Appendix. Relaxation time of the F₂ dissociation equilibrium

A.1 Premises and conventions

Molecular and atomic fluorine are interconverted in collisions with a partner M,

F₂ + M ⇌ 2F + M.

The relaxation time τ is the time constant with which a small departure from the equilibrium of this reaction decays. Square brackets denote number densities, the subscript e marks an equilibrium value, t is the time and kB is the Boltzmann constant. The derivation rests on three premises.

(P1) The gas is an ideal mixture in a closed vessel of fixed volume V. Its composition is uniform in space, and a thermostat holds the temperature T constant by supplying or removing the heat of reaction.

(P2) Both directions obey the law of mass action and are of first order in M. Per unit volume and time there are kd[F₂][M] dissociation events and kr[F]²[M] recombination events. The coefficients kd and kr are positive, are independent of the densities, and have the same values in and out of equilibrium.

(P3) The collision partner is an inert carrier of constant density [M]. No other process, in the gas or at the wall, makes or removes F or F₂.

Sections A.2 to A.5 use all three premises. Sections A.6 and A.7 replace (P3) by a wider premise that admits several collision partners and a catalytic wall.

By the convention of (P2), kr counts recombination events, that is, molecules formed. Recombination therefore removes atoms at the rate 2kr[F]²[M]. The units are cm³/s for kd and cm⁶/s for kr.

A.2 Rate equations and conservation law

The net number of dissociation events per unit volume and time is the difference of the two rates in (P2),

r = [M](kd[F₂] − kr[F]²).   (1)

Each event destroys one molecule and creates two atoms. Since the vessel is closed and its volume is fixed, the densities change through the reaction alone:

d[F₂]/dt = −r,   d[F]/dt = 2r.   (2)

Adding half of the second equation to the first eliminates r. Hence

N = [F₂] + [F]/2   (3)

is constant in time. N is the density that F₂ would have if all the atoms were recombined, and it is taken to be positive. At given N, one variable fixes the composition.

A.3 The equilibrium state

The densities are stationary when r = 0. Because [M] is positive, the bracket in Eq. (1) must vanish, which gives

K ≡ kd/kr = [F]ₑ²/[F₂]ₑ.   (4)

The constant K is fixed by thermodynamics. In an ideal mixture the chemical potential of a species with partial pressure pᵢ is μᵢ = μᵢ°(T) + kB T ln(pᵢ/p°), where p° is the standard pressure. The equilibrium condition μ(F₂) = 2μ(F) then makes p(F)²/p(F₂) a function of temperature, Kp(T), which is taken here with the dimension of a pressure. Each partial pressure equals kB T times the corresponding density, so

K = Kp/(kB T).   (5)

The ratio kd/kr is thus independent of the identity of M.

Equation (3) gives [F₂]ₑ = N − [F]ₑ/2. Inserting this in Eq. (4) yields the quadratic equation

[F]ₑ² + (K/2)[F]ₑ − KN = 0.

The product of its roots is −KN, which is negative, so one root is positive and the other negative. A density cannot be negative, and the equilibrium state is therefore unique:

[F]ₑ = (√(K² + 16KN) − K)/4.   (6)

A.4 Decay of a small disturbance

Let the gas be out of equilibrium at t = 0. If the disturbance has changed T or N, the equilibrium values below refer to the new T and N, which stay constant for t > 0. Define the displacement x as the number of dissociation events per unit volume in excess of equilibrium:

[F₂] = [F₂]ₑ − x,   [F] = [F]ₑ + 2x.   (7)

This form satisfies Eq. (3) for every x, and both of Eqs. (2) reduce to dx/dt = r. Substituting Eq. (7) in Eq. (1) and expanding the square gives

dx/dt = [M](kd[F₂]ₑ − kd x − kr[F]ₑ² − 4kr[F]ₑ x − 4kr x²).

The first and third terms in the bracket cancel by Eq. (4). Ordering the rest by powers of x leaves

dx/dt = −[M](kd + 4kr[F]ₑ)x − 4kr[M]x².   (8)

The ratio of the quadratic to the linear term is proportional to x and tends to zero with the disturbance. To first order in x, Eq. (8) is therefore dx/dt = −x/τ, with the solution x = x₀ exp(−t/τ) for the initial displacement x₀, where

1/τ = [M](kd + 4kr[F]ₑ).   (9)

This is the relaxation rate of the equilibrium. By Eq. (7), the deviations of [F] and of [F₂] decay with the same τ.

The two terms of Eq. (9) add because both oppose the displacement. A positive x means fewer molecules, which lowers the dissociation rate by kd[M]x. It also means more atoms, which raises the recombination rate by 4kr[M][F]ₑx to first order. The factor 4 is the product of a factor 2 from the two atoms made per event and a factor 2 from differentiating [F]². If recombination is described by the atom-loss coefficient kr′ = 2kr, the second term in the bracket reads 2kr′[F]ₑ and Eq. (4) becomes K = 2kd/kr′.

Two equivalent forms follow. First, kd = krK turns the bracket of Eq. (9) into kr(K + 4[F]ₑ), and Eq. (6) then gives

1/τ = kr[M]√(K² + 16KN).   (10)

This expresses τ through the filling of the vessel, without reference to the equilibrium composition.

Second, define the degree of dissociation α = [F]ₑ/(2N), which lies between 0 and 1. Then [F]ₑ = 2αN and [F₂]ₑ = (1 − α)N, so that K = 4α²N/(1 − α). The ratio of the recombination term to the dissociation term in Eq. (9) is 4[F]ₑ/K = 2(1 − α)/α. Adding 1 to this ratio gives

1/τ = kd[M](2 − α)/α.   (11)

The recombination term is the larger of the two for α < 2/3. Since (2 − α)/α exceeds 1, τ is shorter than 1/(kd[M]), the mean lifetime of a molecule against dissociation, and the ratio of the two times tends to 1 as α tends to 1.

A.5 Finite disturbances and the meaning of “small”

Introduce the density

X = [F]ₑ + K/4.

By Eq. (9), 1/τ = 4kr[M]X, so Eq. (8) can be written, with no term dropped, as

dx/dt = −(x/τ)(1 + x/X).   (12)

The constant x = 0 is a solution. Solutions of Eq. (12) are unique, so one that starts from x₀ ≠ 0 does not pass through zero, and the substitution y = 1/x is allowed. It gives the linear equation

dy/dt = (y + 1/X)/τ,

whose solution is y + 1/X = (1/x₀ + 1/X) exp(t/τ). Returning to x,

x(t) = x₀ exp(−t/τ) / (1 + (x₀/X)(1 − exp(−t/τ))).   (13)

The initial atom density cannot be negative, so x₀ ≥ −[F]ₑ/2. Since X > [F]ₑ, it follows that x₀/X > −1/2, and the denominator of Eq. (13) stays above 1/2 for all t ≥ 0. Every admissible initial composition therefore relaxes to equilibrium, and its final approach has the time constant τ.

The ratio of x(t) to the pure exponential x₀ exp(−t/τ) moves monotonically from 1 at t = 0 towards 1/(1 + x₀/X) at long times. A disturbance is thus small when |x₀| ≪ X. Because the initial change of the atom density is 2x₀, a sufficient condition is that this change be small compared with [F]ₑ.

A.6 Several collision partners

Premise (P3) is now replaced by the following.

(P3′) The reaction proceeds through parallel channels j, none of which stores fluorine. In each channel the dissociation rate uⱼ and the recombination rate wⱼ, counted as events per unit volume and time, are smooth positive functions of the densities near equilibrium and satisfy

uⱼ/wⱼ = K[F₂]/[F]².   (14)

A gas-phase channel that obeys (P2) with a partner Mⱼ meets this condition. The density [Mⱼ] cancels from the ratio, and the principle of detailed balance, by which each channel is balanced separately at equilibrium, requires kd,j/kr,j = K. The partner may be F₂ or F itself.

Equations (2), (3) and (7) still hold, with the net rate

r = Σⱼ(uⱼ − wⱼ) = W(x)G(x),

where W = Σⱼwⱼ and

G(x) = K([F₂]ₑ − x)/([F]ₑ + 2x)² − 1.

W is positive, so equilibrium requires G = 0, and the equilibrium composition is again that of Eq. (6). Logarithmic differentiation of G + 1, which equals 1 at x = 0, gives

G′(0) = −(1/[F₂]ₑ + 4/[F]ₑ).

By the product rule, the slope of r at x = 0 is W′(0)G(0) + W(0)G′(0). The first term vanishes because G(0) = 0. A change in the densities of the partners during relaxation therefore has no effect at first order. Writing Rⱼ for the common equilibrium value of uⱼ and wⱼ, the exchange rate of channel j, the total relaxation rate is

1/τtot = (ΣⱼRⱼ)(1/[F₂]ₑ + 4/[F]ₑ).   (15)

For a gas-phase channel, Rⱼ = kd,j[F₂]ₑ[Mⱼ]ₑ = kr,j[F]ₑ²[Mⱼ]ₑ. Use the first form with the term 1/[F₂]ₑ and the second with the term 4/[F]ₑ. The gas-phase channels together then contribute

1/τ = Σⱼ[Mⱼ]ₑ(kd,j + 4kr,j[F]ₑ).   (16)

If all partners have the same coefficients, Eq. (16) reduces to Eq. (9), with [M] equal to the total equilibrium density [M]ₑ. Each net dissociation adds one particle to the gas, so the instantaneous total density is [M]ₑ + x. Inserting it in Eq. (8) changes Eq. (12) into

dx/dt = −(x/τ)(1 + x/X)(1 + x/[M]ₑ).   (17)

A.7 A catalytic wall

Let a wall of area S act as one more channel that satisfies (P3′), with the gas still uniform as required by (P1). For a Maxwell distribution, atoms of mass m strike unit area at the rate v̄[F]/4, where v̄ = √(8kB T/(πm)) is their mean speed. Define γ as the fraction of this flux that is converted into F₂ at equilibrium. Two atoms are used per molecule, so the exchange rate of the wall per unit gas volume is

Rw = (γ/2)(v̄[F]ₑ/4)(S/V).

For partners with equal coefficients, the exchange rate of the gas is Rg = kr[F]ₑ²[M]ₑ. Equation (15) multiplies both rates by the same factor, so τ/τtot = 1 + Rw/Rg. Therefore

1/τtot = (1 + γ/γ₀)/τ,   γ₀ = 8kr[M]ₑ[F]ₑV/(v̄S).   (18)

Wall and gas contribute equally at γ = γ₀. The gas-phase time of Eq. (9) is the relaxation time of the whole vessel when γ ≪ γ₀.

A.8 Numerical illustration: a nickel-walled thermal F source

Consider a closed nickel-walled tube that holds undiluted fluorine at T = 1000 K and a total equilibrium pressure p = 10 Torr. The gas is described by a model with an assumed equilibrium constant Kp = 7 Torr and an assumed coefficient kr = 1 × 10⁻³⁴ cm⁶/s, the same for F and F₂ as partners. The nickel wall is represented by a model surface with an assumed γ = 1 × 10⁻⁴. The tube has an assumed radius a = 1 cm and its end faces are taken as inert, so that V/S = a/2. The atomic mass is m = 19 amu. The results below belong to this model and are not measured properties of fluorine or nickel.

The ideal-gas law and Eq. (5) give

[M]ₑ = p/(kB T) = 9.66 × 10¹⁶ cm⁻³,
K = 6.76 × 10¹⁶ cm⁻³,

and Eq. (4) gives kd = krK = 6.76 × 10⁻¹⁸ cm³/s.

The partial pressures add up to p, so the equilibrium condition is p(F)² = Kp(p − p(F)). Its positive root is

p(F) = (√(Kp² + 4Kp p) − Kp)/2 = 5.57 Torr.

Hence [F]ₑ = 5.38 × 10¹⁶ cm⁻³ and [F₂]ₑ = 4.28 × 10¹⁶ cm⁻³, and the degree of dissociation is α = 0.386. This is below 2/3, so recombination supplies the larger term of Eq. (9):

kd[M]ₑ = 0.653 s⁻¹,
4kr[F]ₑ[M]ₑ = 2.08 s⁻¹.

Their sum is 1/τ = 2.73 s⁻¹, and the gas-phase relaxation time is

τ = 0.366 s.

For an initial excess of atoms of 1 %, the ratio x₀/X is 0.0038. Separating the variables in the nonlinear Eq. (17) and integrating numerically, the gas-phase reaction reduces this displacement to x₀ exp(−1) in 0.365 s, which is 0.42 % shorter than τ.

The mean speed of the atoms is v̄ = 1060 m/s, and Eq. (18) gives γ₀ = 1.97 × 10⁻⁵. The assumed γ is 5.08 times this value, so the model wall carries more of the exchange than the gas does. The source relaxes with τtot = 0.0602 s with this wall, and with τ = 0.366 s when the wall is inert.

The relaxation rate of this model source is plotted against the total pressure p, with and without the catalytic wall, at T = 1000 K and with Kp, kr, γ and a held at the values above. The gas-phase rate 1/τ rises steadily with p, following the dissociation term of Eq. (9) at low pressure and the recombination term at high pressure; the two terms cross at α = 2/3, where p = 2.2 Torr. The wall dominates 1/τtot at low pressure, but γ₀ grows with p, and 1/τtot approaches the gas-phase rate once γ₀ is well above γ.

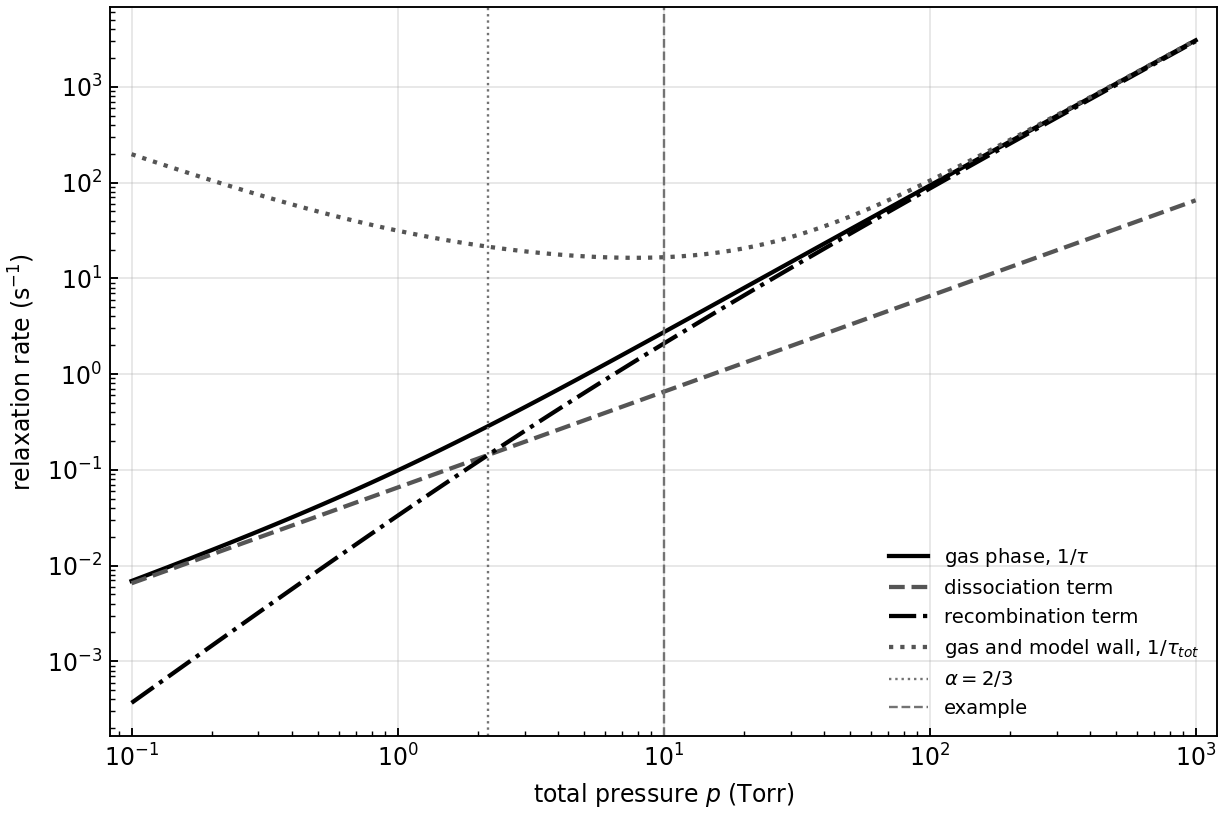

